# Separable kernels: closed resolvent and Fredholm alternative

A separable kernel turns an integral equation into finite linear algebra. This page derives the closed $T$ operator for a one-term potential, its bound-state condition, and the solvability rule for a kernel of rank $N$. It then applies them to a model electron trap.

## Premises and conventions

- $H_0$ is self-adjoint on a Hilbert space, and $z$ lies in its resolvent set. The free resolvent is $G_0(z)=(z-H_0)^{-1}$.
- The potential is $V=\lambda|g\rangle\langle g|$, with $\lambda$ real and nonzero and $|g\rangle$ a nonzero vector of finite norm. $V$ is therefore bounded, and $H=H_0+V$ is self-adjoint on the domain of $H_0$.
- Inner products are antilinear in the left entry.
- The $T$ operator is defined by the Lippmann-Schwinger equation
$$T(z)=V+VG_0(z)T(z).$$

We abbreviate $J(z)=\langle g|G_0(z)|g\rangle$.

## Step 1: solve for $T$

Insert $V$ and name the unknown row vector $\langle\tau|=\langle g|G_0T$:
$$T=\lambda|g\rangle\big(\langle g|+\langle\tau|\big).$$
Multiplying from the left by $\langle g|G_0$ gives a closed equation for $\langle\tau|$:
$$\langle\tau|=\lambda J\big(\langle g|+\langle\tau|\big)
\quad\Longrightarrow\quad(1-\lambda J)\langle\tau|=\lambda J\langle g|.$$
If $\lambda J\neq1$, then $\langle g|+\langle\tau|=\langle g|/(1-\lambda J)$, so
$$\boxed{T(z)=|g\rangle\left[\frac1\lambda-J(z)\right]^{-1}\langle g|}$$
Substitution confirms that this is a solution:
$$V+VG_0T=\lambda|g\rangle\langle g|\left(1+\frac{\lambda J}{1-\lambda J}\right)=\frac{\lambda|g\rangle\langle g|}{1-\lambda J}=T.$$
If $\lambda J=1$, the equation for $\langle\tau|$ would require $0=\langle g|$, which contradicts $g\neq0$. No $T$ exists at such a point.

## Step 2: the full resolvent

For $\lambda J\neq1$ the resolvent of $H$ is
$$G(z)=(z-H)^{-1}=G_0+G_0TG_0.$$
To prove it, multiply from the left by $z-H_0-V$:
$$(z-H_0-V)(G_0+G_0TG_0)=1+(T-V-VG_0T)G_0=1.$$
The closed form also satisfies $T=V+TG_0V$, because $TG_0V$ and $VG_0T$ both equal $\lambda J\,T$. On the domain of $H_0$ this gives the other order:
$$(G_0+G_0TG_0)(z-H_0-V)=1+G_0(T-V-TG_0V)=1.$$

## Step 3: bound states

Let $E$ be real and in the resolvent set of $H_0$. The equation $H\psi=E\psi$ is equivalent to
$$|\psi\rangle=\lambda G_0(E)|g\rangle\langle g|\psi\rangle.$$
A nonzero $\psi$ needs $\langle g|\psi\rangle\neq0$. Projecting on $\langle g|$ and dividing by this number gives
$$\lambda\langle g|G_0(E)|g\rangle=1.$$
Conversely, if this holds, $|\psi_B\rangle=G_0(E)|g\rangle$ satisfies $(E-H_0)|\psi_B\rangle=|g\rangle$ and $V|\psi_B\rangle=\lambda J|g\rangle=|g\rangle$. It is therefore an eigenvector, and every eigenvector at this $E$ is a multiple of it.

Differentiating the resolvent gives
$$J'(E)=-\langle g|G_0(E)^2|g\rangle=-\lVert G_0(E)g\rVert^2<0.$$
If $H_0\geq0$ and $E<0$, then $J(E)<0$ as well. A bound state below zero energy thus requires $\lambda<0$, and since $J$ is strictly decreasing there is at most one.

## Step 4: a kernel of rank $N$

Consider, for given $f$,
$$\phi-K\phi=f,\qquad K=\sum_{i=1}^N|a_i\rangle\langle b_i|,$$
with all vectors of finite norm. Define
$$c_i=\langle b_i|\phi\rangle,\qquad d_i=\langle b_i|f\rangle,\qquad M_{ij}=\langle b_i|a_j\rangle.$$
The equation reads $\phi=f+\sum_j a_jc_j$. Projecting on $\langle b_i|$ gives the $N\times N$ system
$$(1-M)c=d.$$
Conversely, let $c$ solve this system and set $\phi=f+\sum_j a_jc_j$. Then $\langle b_i|\phi\rangle=d_i+(Mc)_i=c_i$, so $\phi$ solves the original equation. The two problems are equivalent.

**Nonzero determinant.** If $\det(1-M)\neq0$, there is one solution for every $f$:
$$\phi=f+\sum_{ij}|a_i\rangle\big[(1-M)^{-1}\big]_{ij}\langle b_j|f\rangle.$$

**Zero determinant.** The range of a square matrix is the orthogonal complement of the null space of its adjoint. The system is therefore solvable if and only if $u^\dagger d=0$ for every $u$ with $M^\dagger u=u$.

To translate this condition, set $\chi=\sum_iu_ib_i$. Then $\langle\chi|f\rangle=u^\dagger d$. Since $K^\dagger=\sum_i|b_i\rangle\langle a_i|$ and $(M^\dagger)_{ij}=\langle a_i|b_j\rangle$,
$$K^\dagger\chi=\sum_ib_i(M^\dagger u)_i=\sum_ib_iu_i=\chi.$$
Conversely, any $\chi$ with $K^\dagger\chi=\chi$ equals $\sum_ib_iu_i$ with $u_i=\langle a_i|\chi\rangle$, and inserting the sum into this definition gives $u=M^\dagger u$. Hence:

> At a zero of $\det(1-M)$, the equation $\phi-K\phi=f$ is solvable if and only if $\langle\chi|f\rangle=0$ for every $\chi$ satisfying $K^\dagger\chi=\chi$.

When a solution exists, adding $\sum_ia_iv_i$ with $Mv=v$ gives another, and all solutions arise in this way.

## Step 5: a driven bound state

Drive the one-term system with a source $s$ of finite norm at its bound-state energy $E_B$:
$$(E_B-H)\phi=s\quad\Longleftrightarrow\quad\phi-G_0V\phi=G_0s.$$
Here $N=1$, $a=\lambda G_0g$, $b=g$ and $M=\lambda J(E_B)=1$. The adjoint null vectors are the multiples of $g$. Solvability therefore requires
$$0=\langle g|G_0(E_B)|s\rangle=\langle\psi_B|s\rangle.$$
The source must be orthogonal to the bound state.

## Step 6: an explicit form factor

Take a particle of mass $m$ in three dimensions, with $\langle\mathbf k|\mathbf k'\rangle=\delta^3(\mathbf k-\mathbf k')$ and
$$H_0=\frac{\hbar^2k^2}{2m},\qquad g(k)=\frac1{k^2+\beta^2},\qquad E=-\frac{\hbar^2\kappa^2}{2m},\qquad \beta,\kappa>0.$$
For $b\neq\kappa$, partial fractions give
$$\int_0^\infty\frac{k^2\,dk}{(k^2+b^2)(k^2+\kappa^2)}=\frac{\pi}{2}\,\frac{b-\kappa}{b^2-\kappa^2}=\frac{\pi}{2(b+\kappa)},$$
and continuity covers $b=\kappa$. Applying $-(2b)^{-1}\,d/db$ and setting $b=\beta$,
$$\int_0^\infty\frac{k^2\,dk}{(k^2+\beta^2)^2(k^2+\kappa^2)}=\frac{\pi}{4\beta(\beta+\kappa)^2}.$$
With the angular factor $4\pi$,
$$J(E)=-\frac{2m}{\hbar^2}\,\frac{\pi^2}{\beta(\beta+\kappa)^2}.$$
The condition $\lambda J=1$ fixes the strength:
$$\lambda=-\frac{\hbar^2\beta(\beta+\kappa)^2}{2\pi^2m}.$$
As $\kappa$ grows from zero, $|\lambda|$ rises continuously from $\lambda_c=\hbar^2\beta^3/(2\pi^2m)$ without bound. An attractive potential thus has a bound state with $E<0$ if and only if $|\lambda|>\lambda_c$, and
$$\frac{|\lambda|}{\lambda_c}=\left(1+\frac\kappa\beta\right)^2.$$

For the source test, let $h(k)=1/(k^2+4\beta^2)$ and $s=g-\eta h$ with real $\eta$. Writing
$$g(k)h(k)=\frac{g(k)-h(k)}{3\beta^2}$$
and using the first integral with $b=\beta$ and $b=2\beta$,
$$\int_0^\infty\frac{k^2\,g(k)h(k)}{k^2+\kappa^2}\,dk=\frac{\pi}{6\beta(\beta+\kappa)(2\beta+\kappa)}.$$
The condition $\langle g|G_0|s\rangle=0$ equates the integral with $g^2$ to $\eta$ times the integral with $gh$, so
$$\eta=\frac{3(2\beta+\kappa)}{2(\beta+\kappa)}.$$

## Numerical illustration: a model trap in a gate oxide

One electron moves in a single isotropic band, with energy measured from the band edge. A trap level is prescribed at 0.754 eV below this edge. The model assumes an effective mass of 0.5 electron masses and a potential range $1/\beta=$ 0.2 nm.

| Quantity | Value |
|---|---|
| $\kappa=\sqrt{2m\lvert E_B\rvert}/\hbar$ | 3.15 nm⁻¹ |
| $\lambda$ | −2.56 eV/nm |
| $\lvert\lambda\rvert/\lambda_c$ | 2.65 |
| $\eta$ | 2.42 |

The fitted potential exceeds the binding threshold by the factor in the third row. If the trap is driven at its own level by $s=g-\eta h$, a solution of finite norm exists for the tabulated $\eta$ and for no other value. That solution is fixed up to a multiple of $\psi_B$.

The strength ratio $|\lambda|/\lambda_c$ needed to place the level at a depth $|E_B|$ is plotted for potential ranges $1/\beta$ of 0.1, 0.2 and 0.4 nm, with the effective mass fixed at 0.5 electron masses. Each curve starts from the binding threshold, where the ratio is 1, and rises most steeply for shallow levels. At a given depth, a longer range requires a larger multiple of its own threshold strength.

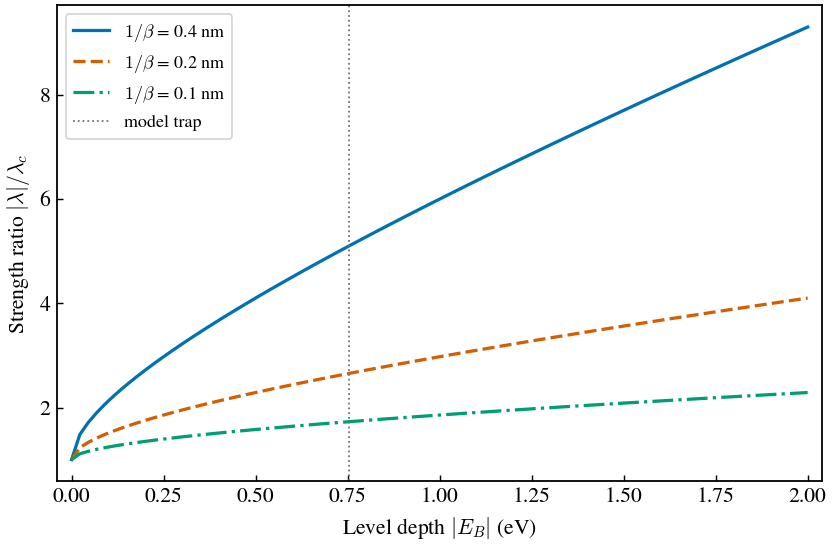

